Tunnelling coupled to a vibration: when the passage takes time

1. The model

A particle of mass m and coordinate x tunnels in a symmetric double well. It is coupled to a vibrational mode of mass M, angular frequency ω and coordinate q. With momenta p and P,

H = p²/(2m) + V(x) + P²/(2M) + ½Mω²(q − u)²,

V(x) = V₀(1 − x²/a²)²,   u = −Cx/(Mω²).

Expanding the square gives the coupling Cxq, and we take C > 0. Minimising over q puts the mode on the valley floor q = u and leaves V(x), so the adiabatic barrier V₀ stays fixed as C changes. The two minima, at x = ±a, differ in q by d = 2Ca/(Mω²). Define

Ω = √(8V₀/(ma²)),   r = ω/Ω,   s = Mωd²/(4ħ),

where Ω is the harmonic angular frequency in either well of V. Let Δ be the energy splitting of the two lowest levels and Δ₀ its value at C = 0.

The instanton formula for deep wells is Δ = A exp(−S/ħ). Here S is the least action of a path from one minimum to the other, the integral of kinetic plus potential energy over imaginary time τ. A dot means d/dτ, and time integrals run over the whole axis. At C = 0 the path obeys ½mẋ² = V, which gives

x₀(τ) = a tanh(Ωτ/2),   S₀ = (16/3)V₀/Ω.

Three premises hold throughout the derivation:

• The wells are deep, S₀ ≫ ħ, and the prefactor A is given its value at C = 0.
• The mode is fast compared with the interval between passages, ħω ≫ Δ₀.
• The coupling is weak in the sense ħs ≪ S₀. Since the uncoupled action is stationary on x₀, the first-order change of S is the mode's action evaluated on that path.

2. What the mode adds to the action

Predict: the passage moves the valley floor through the distance d. Does the cost to the mode depend on how quickly this happens?

The mode contributes

S₁ = ∫[½Mq̇² + ½Mω²(q − u)²] dτ,

which is least when q̈ = ω²(q − u). The bounded solution is

q(τ) = (ω/2) ∫ exp(−ω|τ − τ′|) u(τ′) dτ′,

and the same relation connects q̇ with u̇. Write the potential term of S₁ as ½Mq̈(q − u) and integrate it by parts. The terms in q̇² cancel, leaving S₁ = ½M∫q̇u̇ dτ.

Now set w(τ) = ẋ/(2a), so that u̇ = −wd. On x₀ this function is positive and has unit area: it is a probability density that describes how the passage is spread over time. Substituting q̇ gives S₁ = ħsF, and therefore

Δ = Δ₀ exp(−sF),   (1)

F = ∬ w(τ) w(τ′) exp(−ω|τ − τ′|) dτ dτ′.   (2)

The timing does matter. The kernel has the range 1/ω, while w has a width of order 1/Ω, so F is a function of r.

3. Where the assumption enters

Predict: what does the kernel become for a very fast mode, and for a very slow one?

For r ≫ 1 the kernel is narrow and acts as (2/ω)δ(τ − τ′). Then

S₁ = ½Md² ∫w² dτ = ½[C²/(Mω⁴)] ∫ẋ² dτ.

This has the form of a kinetic term. In this adiabatic limit the mode changes the mass to m + C²/(Mω⁴) and leaves V unchanged.

For r ≪ 1, replace the kernel by 1 wherever w is appreciable. Then F = 1, which gives the sudden limit

Δ(sudden) = Δ₀ exp(−s) = Δ₀ exp(−Mωd²/(4ħ)).   (3)

The factor exp(−s) equals the overlap of two oscillator ground states displaced by d. Replacing the kernel by 1 is the assumption we now drop: it treats the passage as instantaneous on the time scale of the mode.

4. The first correction

Predict: does a passage of finite duration raise or lower Δ relative to (3)?

The kernel is less than 1 whenever τ ≠ τ′, so F < 1 and the splitting rises. To find by how much, expand the kernel:

F ≈ 1 − ω⟨|τ − τ′|⟩,

where the brackets average over two times drawn independently from w. The probability that one such time is earlier than t is W(t) = (x₀(t) + a)/(2a). The instant t therefore lies between the two times with probability 2W(1 − W). Integrating over t gives their mean separation:

⟨|τ − τ′|⟩ = ∫2W(1 − W) dt = ½∫sech²(Ωt/2) dt = 2/Ω.

Hence F ≈ 1 − 2r. Define the reorganisation energy λ = ½Mω²d², the energy needed to displace the mode by d at fixed x. Since λ = 2sħω, we have 2sr = λ/(ħΩ), and

Δ ≈ Δ₀ exp(−s + 2sr) = Δ(sudden) exp(λ/(ħΩ)).   (4)

Thus r ≪ 1 makes the relative error of the exponent in (3) small, whereas a small relative error in Δ itself requires λ ≪ ħΩ.

Predict: by symmetry the mode is at q = 0 midway through the passage. If it stays there while the particle crosses, what barrier does the particle meet?

At q = 0 the potential is V(x) + λx²/(4a²). The top is unchanged and the points x = ±a are raised by λ/4, so to first order the barrier is lower by λ/4. Measured from the raised wells, the added potential changes the action by

−[λ/(4a²)] ∫(a² − x₀²) dτ = −λ/Ω.

This reproduces the correction in (4): a slow mode lets the particle cross the frozen potential, whose barrier is lower than the adiabatic one. If Δ₀ were defined as the splitting in that frozen potential, it would already contain the factor exp(λ/(ħΩ)) to this order.

5. A bound on the remainder

Predict: does (4) overshoot or undershoot the full result (1)?

For z ≥ 0 we have 1 − z ≤ exp(−z) ≤ 1 − z + z²/2. The density w = (Ω/4) sech²(Ωτ/2) has variance (π²/3)/Ω², and ⟨(τ − τ′)²⟩ is twice that. Averaging the inequality with z = ω|τ − τ′| gives

1 − 2r ≤ F ≤ 1 − 2r + π²r²/3.

So (4) overshoots, and under the premises of section 1

exp(2sr − π²sr²/3) ≤ Δ/Δ(sudden) ≤ exp(2sr).   (5)

6. The size of the correction

Take a model proton-transfer molecule as a stand-in for tropolone, with a barrier chosen to put the splitting near 1 cm⁻¹. All its parameters are assumed, so the results belong to the model. Energies are quoted as wavenumbers, E/(hc).

The assumed values are m = 1 amu, a = 0.5 Å and V₀ = 3000 cm⁻¹ for the double well, and M = 10 amu, ħω = 200 cm⁻¹ and d = 0.2 Å for the mode. They give ħΩ = 1799 cm⁻¹, S₀/ħ = 8.89, s = 0.593, r = 0.111 and λ = 237 cm⁻¹. Numerical diagonalisation at C = 0 gives Δ₀ = 1.79 cm⁻¹.

Predict: with the mode about nine times slower than the well frequency, is the correction nearer one percent or ten?

The exponent changes by λ/(ħΩ) = 0.132, so the first correction raises Δ by 14%. By (5), the rise with the full kernel lies between 11.4% and 14.1%. Numerical evaluation of (2) gives F = 0.813 and a rise of 11.8%. The splittings are:

• Instantaneous passage, (3): 0.99 cm⁻¹
• First correction, (4): 1.13 cm⁻¹
• Full kernel, (1) and (2): 1.10 cm⁻¹
• Diagonalisation of H: 1.18 cm⁻¹

The last entry uses a grid of spacing 0.09 in x/a and oscillator states in q, and none of the three premises. It lies 6.4% above the full-kernel value.

Predict: doubling both m and V₀ doubles S₀ at fixed s and r. What happens to this gap?

It falls to 3.0%. Extrapolating −ln(Δ/Δ₀)/s from the two diagonalisations, linearly in ħ/S₀, to ħ/S₀ = 0 gives 0.82. This agrees with F = 0.81 from (2) and lies below the sudden value 1. Deeper wells shrink the gap left by the three premises, while the correction for the duration of the passage, fixed by s and r, remains.

Compared with the sudden value 1, the full result (2) for F falls steadily as r grows, and the plot shows it lying between the first correction 1 − 2r and the upper bound 1 − 2r + π²r²/3. The curves depend on r alone and merge for a slow mode. The point is the value extrapolated from the two diagonalisations of the model molecule, at r = 0.111 and s = 0.593, and it lies close to the full-kernel curve.

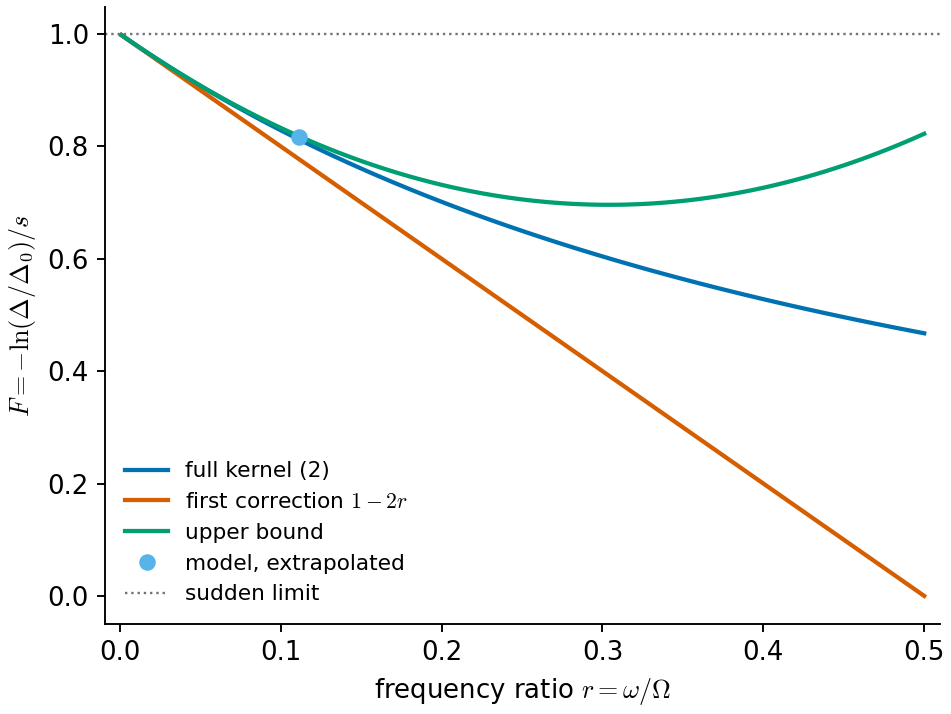

